# Finding the energy of a tunnelling path

**Problem.** In a model of a surface reaction, a proton hops from a hydroxyl to a methyl ligand while a heavy donor–acceptor coordinate contracts. On the "relaxed path", that coordinate adjusts fully to each proton position. At what energy does this path cross the barrier when $1/(k_BT)=50\ \text{eV}^{-1}$, about 232 K?

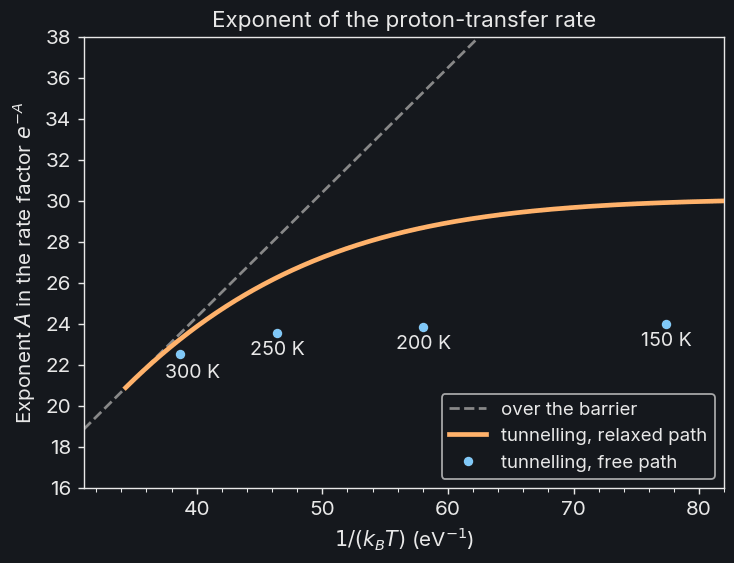

**Principle.** In the semiclassical calculation, a path of energy $E$, measured from the reactant's potential minimum, has the exponent

$$A=W(E)+\frac{E}{k_BT}.$$

$W$ is the cost of penetrating the barrier; the second term is the thermal cost of starting higher. The dominant path minimises the sum, so a small change in $E$ leaves $A$ unchanged. The slope of the curve is therefore $E$ itself.

**Step 1: path energy.** Between 45 and 55 on the horizontal axis, the orange curve rises by about 2.4:

$$E\approx\frac{2.4}{10\ \text{eV}^{-1}}=0.24\ \text{eV}.$$

**Step 2: depth below the top.** The dashed line has $A=V_b/(k_BT)$, where $V_b$ is the barrier height. Divide its height at 50 by 50 to get $V_b$, then subtract $E$. The path passes roughly 0.37 eV below the top.

**Step 3: penetration cost.** The thermal term is $50\times0.24=12$. Subtract it from the orange height at 50: about 15 remains for $W$. Tunnelling takes the larger share of the exponent, but heat still matters.

**Step 4: release the heavy coordinate.** Join the blue points at 250 K and 200 K. The slope of this chord is the free path's average energy over that interval, and it is several times smaller than the orange curve's.

The relaxed path drags the heavy coordinate along, most strongly far from the middle of the transfer. Starting higher shortens the tunnelling stretch and cuts off those heavy ends. The free path hardly moves the heavy coordinate, so it gains less by climbing.